NUMERICAL DAMPING AND NORM ERRORS OF SPIN-DYNAMICS INTEGRATORS

1. Equation, conventions and result

Let m be the unit vector along the magnetisation of one cell, B the effective field in tesla, and γ > 0 the gyromagnetic ratio. Without damping the Landau–Lifshitz equation reads

  dm/dt = −γ m × B.

For a fixed field B along +z, the vector m precesses counterclockwise about z at the angular frequency ω = γB. The time step is Δt, and the phase advanced in one step of the true motion is

  x = ω Δt.

Subscripts 0 and 1 denote the values before and after one step. With f(m) = −γ m × B(m), the three integrators are:

  Explicit Euler: m₁ = m₀ + Δt f(m₀).
  Heun: p = m₀ + Δt f(m₀), then m₁ = m₀ + (Δt/2)[f(m₀) + f(p)].
  Implicit midpoint: m₁ = m₀ + Δt f(m̄), with m̄ = (m₀ + m₁)/2.

Let G be the factor by which one step multiplies the transverse amplitude. For small-angle circular precession about the field direction, Gilbert damping α, taken to first order, reduces the amplitude by the factor exp(−αx) in the same time. The spurious damping of an integrator is therefore defined as

  α_num = −(ln G)/x.

A negative α_num means growth. The result to be derived is:

  Euler: G = √(1 + x²), so α_num = −x/2 to lowest order.
  Heun: G = √(1 + x⁴/4) = 1 + x⁴/8 + …, so α_num = −x³/8 to lowest order.
  Midpoint: G = 1, with a relative frequency error −x²/12 to lowest order.

In addition, the midpoint rule conserves |m| in every cell, and it conserves every energy that is at most quadratic in the magnetisation, even when the field depends on m.

2. First derivation: amplification factors

A. Reduction to one complex number

For B along z, the components of the equation of motion are

  dm_x/dt = −ω m_y, dm_y/dt = ω m_x, dm_z/dt = 0.

The complex transverse amplitude ψ = m_x + i m_y then obeys

  dψ/dt = iωψ.

A step of any of the three integrators turns ψ₀ into ψ₁ = R(z)ψ₀ with z = iωΔt = ix. The modulus of R is the amplitude factor G, and the argument of R is the phase advanced by the integrator. The true factor is exp(ix), with modulus 1 and argument x.

Elliptical precession reduces to the same equation. Suppose that small transverse components obey du/dt = −ω_a v and dv/dt = ω_b u, with positive ω_a and ω_b. The combination ψ = √ω_b u + i√ω_a v then satisfies dψ/dt = iωψ with ω = √(ω_a ω_b). The amplitude |ψ| is the square root of ω_b u² + ω_a v², which is conserved by the true motion. Because the change of variables is linear and constant in time, it commutes with each integrator. The factors below therefore apply to this |ψ|.

B. Explicit Euler

One step gives R = 1 + z = 1 + ix. Hence

  G² = 1 + x², G = √(1 + x²).

The logarithm holds amplitude and phase together. For |z| < 1,

  ln(1 + z) = z − z²/2 + z³/3 − …

At z = ix the real part is x²/2 to lowest order, and the imaginary part is x − x³/3 + …. The spurious damping is thus −x/2, and the relative frequency error is −x²/3.

C. Heun

The predictor is (1 + z)ψ₀. The corrector averages the slopes at the two ends:

  R = 1 + (z/2)[1 + (1 + z)] = 1 + z + z²/2.

At z = ix this is R = 1 − x²/2 + ix. Its squared modulus is

  G² = (1 − x²/2)² + x² = 1 − x² + x⁴/4 + x² = 1 + x⁴/4.

The terms of order x² cancel, and the square root begins as 1 + x⁴/8. Expansion of the logarithm gives

  ln R = z − z³/6 + z⁴/8 + …

At z = ix the term −z³/6 equals +ix³/6, and z⁴/8 equals x⁴/8. The growth per step is therefore x⁴/8, the spurious damping is −x³/8, and the relative frequency error is +x²/6.

D. Implicit midpoint

The step ψ₁ = ψ₀ + z(ψ₀ + ψ₁)/2 is solved by

  R = (1 + z/2)/(1 − z/2).

At z = ix the numerator and the denominator are complex conjugates, so G = 1 for every real x. The phase follows from

  ln R = ln(1 + z/2) − ln(1 − z/2) = z + z³/12 + …

With z³ = −ix³ this is i(x − x³/12 + …). Division of the phase by x gives the relative frequency error −x²/12: the numerical precession is too slow.

E. Midpoint rule with a field that depends on m

Let B̄ be the field that a given cell has at the midpoint state. Define the linear map Λ by Λv = γΔt B̄ × v. The midpoint equation for this cell becomes

  (1 − Λ/2) m₁ = (1 + Λ/2) m₀.

The matrix of Λ is real and antisymmetric, so it has orthonormal complex eigenvectors. Its eigenvalues are 0, iβ and −iβ, with β = γΔt|B̄|. The step multiplies the corresponding components of m₀ by

  1, (1 + iβ/2)/(1 − iβ/2), (1 − iβ/2)/(1 + iβ/2).

All three factors have modulus 1, so |m₁| = |m₀|. The first factor belongs to the direction of B̄. The component of m along B̄ is therefore unchanged:

  B̄ · (m₁ − m₀) = 0.

Now take cells labelled j, each of volume V and saturation magnetisation M, with the energy

  E = −MV [Σ_j b_j · m_j + ½ Σ_jl m_j · K_jl m_l].

Here the b_j are constant fields, and the coupling is symmetric, K_jl being the transpose of K_lj. The effective field is B_j = b_j + Σ_l K_jl m_l. For a symmetric quadratic form the difference of two values factorises as the difference of two squares does:

  ½ Σ m₁·K m₁ − ½ Σ m₀·K m₀ = Σ m̄·K(m₁ − m₀).

Addition of the linear term gives

  E₁ − E₀ = −MV Σ_j B̄_j · (m₁ − m₀)_j = 0.

The midpoint rule thus conserves this energy for a step of any size for which the implicit equations are solved. This completes the first derivation.

3. Second derivation: lengths, right angles and chords

A. The torque as a quarter turn

This derivation uses real vectors and scalar products. Write Jv = ẑ × v, where ẑ is the unit vector along the fixed field. The equation of motion is dm/dt = ωJm. Three properties of the cross product are needed:

  (a) v · Jv = 0;
  (b) v · Jw = −(Jv) · w;
  (c) Jv is normal to ẑ, and its length is the length of the transverse part of v.

Let θ be the angle between m₀ and ẑ, with |m₀| = 1. Then |Jm₀| = sin θ. Since Jm₀ is itself transverse, |J²m₀| = sin θ as well.

B. Explicit Euler

The step adds the vector xJm₀, which is normal to m₀ by (a). Pythagoras' theorem gives

  |m₁|² = 1 + x² sin²θ.

By (c) the component along ẑ does not change, so the whole increase belongs to the transverse part. Its squared length changes from sin²θ to

  sin²θ + x² sin²θ = (1 + x²) sin²θ.

The transverse amplitude grows by √(1 + x²). Geometrically, the step follows the tangent of the precession circle and ends outside it. From ln √(1 + x²) = x²/2 + …, the spurious damping is −x/2 to lowest order.

C. Heun

Insertion of the predictor into the corrector gives

  m₁ = m₀ + xJm₀ + (x²/2)J²m₀.

The squared length contains three squares and three cross terms:

  |m₁|² = |m₀|² + x²|Jm₀|² + (x⁴/4)|J²m₀|² + 2x m₀·Jm₀ + x² m₀·J²m₀ + x³ Jm₀·J²m₀.

The first and third cross terms vanish by (a). The second is −x²|Jm₀|² by (b), and it cancels the square of the Euler increment. What remains is

  |m₁|² = 1 + (x⁴/4) sin²θ.

The component along ẑ is again unchanged, so the squared transverse length is multiplied by 1 + x⁴/4. The amplitude grows by x⁴/8 per step to lowest order, and the spurious damping is −x³/8.

D. Renormalisation after an explicit step

Suppose that m₁ is divided by its length after each Euler or Heun step. This restores |m| = 1 and leaves the direction of m₁ as it is. Before the division, the transverse part has been multiplied by G while the component along ẑ has been kept. For θ below a right angle,

  tan θ₁ = G tan θ₀.

The division scales both components equally and does not alter this ratio. Renormalisation therefore removes the norm error and leaves the spurious growth of the precession angle in place. At small θ the angle itself grows by the factor G.

E. Implicit midpoint: the chord

Let u₀ and u₁ be the transverse parts before and after the step, ū their mean, and d = u₁ − u₀ the chord. The midpoint rule states

  d = xJū.

By (a) the chord is normal to ū. Since 2 d·ū = |u₁|² − |u₀|², the two transverse lengths are equal, and G = 1.

The vectors u₀ and u₁ thus span an isosceles triangle. Let φ be its apex angle, which is the phase advanced by the step, and let u be the common length. Then

  |d| = 2u sin(φ/2), |ū| = u cos(φ/2).

The rule requires |d| = x|ū|, so

  x = 2 tan(φ/2) = φ + φ³/12 + …

Inversion of this series gives φ = x − x³/12 + …. The chord points along +Jū, which is the sense of the true precession. The relative frequency error φ/x − 1 is −x²/12 to lowest order.

F. Implicit midpoint: a field that depends on m

In a general field, the change of one cell is d = −γΔt m̄ × B̄. A cross product is normal to both of its factors:

  d · m̄ = 0, d · B̄ = 0.

The first relation states |m₁|² − |m₀|² = 2 d·m̄ = 0, which is conservation of the norm.

For the energy, follow the straight path m₀ + s d in all cells together, with s running from 0 to 1. The slope along this path is dE/ds = −MV Σ_j B_j(s) · d_j. If E is at most quadratic in the magnetisation, the slope is linear in s. The integral of a linear function over an interval equals its midpoint value times the length of the interval. Hence

  E₁ − E₀ = −MV Σ_j B̄_j · d_j = 0

by the second relation. This completes the second derivation.

4. What each route assumes

Both routes take α = 0, a constant step and arithmetic without rounding. Both take the implicit midpoint equations as solved. For the growth factors and the frequency error, both take a field that is fixed during the step. In a fixed field the equation of motion is linear in m, so these results hold at any precession angle. If the field depends on m, the same factors apply to the equations linearised about equilibrium, which is the small-angle premise.

The first route assumes in addition that the linear motion separates into modes with purely imaginary eigenvalues ±iω. Each mode then has its own x, and elliptical modes are included through the scaled amplitude of part A of section 2. The power series of the logarithms require small x, whereas the expressions for G hold for every real x. For the midpoint rule in a general field, this route uses the eigenvectors of an antisymmetric matrix.

The second route assumes no eigenvalues. It requires that the torque be normal to m and to the field, and that the precession in the fixed field be circular, so that J preserves transverse lengths. Its frequency result rests on the geometry of one triangle, and small x enters when the tangent is expanded.

Energy conservation requires in both routes that E be at most quadratic in the magnetisation. The first route uses this premise to factorise a difference, and the second uses it to integrate a linear slope.

5. A garnet film with weak damping

A. Amplification with Gilbert damping

Consider a model film of yttrium iron garnet with an assumed damping α = 10⁻⁴. The Gilbert equation is

  dm/dt = −γ m × B + α m × dm/dt.

Linearised about m = +ẑ it becomes (1 − iα) dψ/dt = iωψ. The factors R of section 2 remain valid with

  z = x(i − α)/(1 + α²).

For Euler this gives

  |R|² = 1 + (x² − 2αx)/(1 + α²).

The amplitude decays if x < 2α and grows if x > 2α.

For Heun, with a = Re z, the squared modulus is 1 + 2a + 2a² + a|z|² + |z|⁴/4. Setting it equal to 1 and dividing out the root x = 0 leaves

  x³/4 − αx² + 2α²x − 2α(1 + α²) = 0.

The derivative of the left side is a quadratic in x with discriminant −2α², so the left side increases steadily. It is negative at x = 0, and hence there is one positive threshold x_c. For small α the first and last terms balance, and x_c tends to 2α^(1/3). For the assumed α, the cubic gives x_c = 0.09297, and the limiting form gives 0.09283.

For the midpoint rule,

  |1 + z/2|² − |1 − z/2|² = 2 Re z < 0,

so the amplitude decays for every positive x. The derivative of ln R with respect to z is 1/(1 − z²/4). To first order in α, the decay per step is therefore αx/(1 + x²/4), and the damping rate is reduced by the factor 1/(1 + x²/4).

The energy balance extends to large angles. The damped midpoint step is d = −γΔt m̄ × B̄ + α m̄ × d. Its product with m̄ vanishes, so the norm is still conserved. Its products with d and with B̄ give

  |d|² = −γΔt d·(m̄ × B̄), B̄·d = −α d·(m̄ × B̄) = α|d|²/(γΔt).

For an energy of the form in part E of section 2, it follows that

  E₁ − E₀ = −(αMV/γΔt) Σ_j |d_j|².

The energy cannot increase in any step.

B. The fastest mode on the mesh

Let the film be magnetised along a fixed field and divided into a row of cells of width a. Dipolar coupling between cells is left out. Exchange then gives the linear equation

  dψ_j/dt = i[ω₀ψ_j + (η/a²)(2ψ_j − ψ_(j+1) − ψ_(j−1))],

where η is the exchange coefficient. A wave ψ_j proportional to exp(ikja) has the frequency

  ω_k = ω₀ + (4η/a²) sin²(ka/2).

The largest value is ω₀ + 4η/a², at which neighbouring cells precess in antiphase. Since the Gilbert term is local, each mode obeys part A of this section with its own x = ω_k Δt.

Take an assumed uniform-mode frequency ω₀/2π = 5 GHz, an assumed η = 10⁻⁵ m²/s, and cells of a = 10 nm. The fastest mode has ω/2π = 68.7 GHz. For a step Δt = 1 ps the formulas give:

Uniform mode, x = 0.0314
  Euler: α_num = −0.0157
  Heun: α_num = −3.88 × 10⁻⁶
  Midpoint: relative frequency error −8.22 × 10⁻⁵; damping rate multiplied by 0.99975

Fastest mode, x = 0.431
  Euler: α_num = −0.198
  Heun: α_num = −0.00999
  Midpoint: relative frequency error −0.0151; damping rate multiplied by 0.95554

For the uniform mode, the spurious growth of Euler exceeds the assumed damping, while that of Heun is smaller than the damping. For the fastest mode, Heun also fails this comparison. With damping included, its amplitude grows by a factor e in 234 steps, as long as the linear equations apply.

The plot below shows the spurious growth −α_num = (ln G)/x of Euler and Heun against x, with the assumed α = 10⁻⁴ as a horizontal line and the two modes at Δt = 1 ps as vertical lines. Euler lies above the assumed damping over the whole range shown, whereas Heun crosses it between the two modes, near x = 0.093. The midpoint rule has α_num = 0 and does not appear on the logarithmic scale.

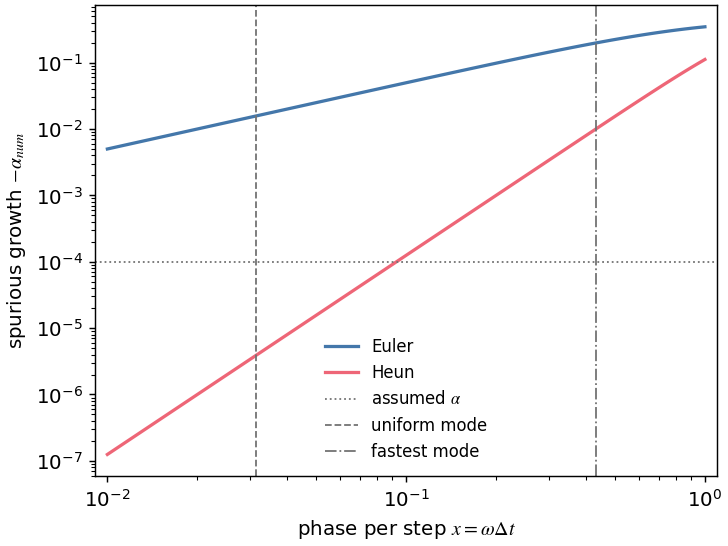

The largest steps without growth follow from x = 2α for Euler and x = x_c for Heun:

  Uniform mode: 6.37 fs for Euler, 2.96 ps for Heun.
  Fastest mode: 0.464 fs for Euler, 0.215 ps for Heun.

The limits scale as 1/ω_k, so the fastest mode sets the permitted step for the whole row. A reduction of α by a factor of 8 shortens the Euler limit by 8 and, in the small-α form, the Heun limit by 2. The midpoint rule has no such growth limit in this model; its step is set by the frequency and damping errors that are accepted.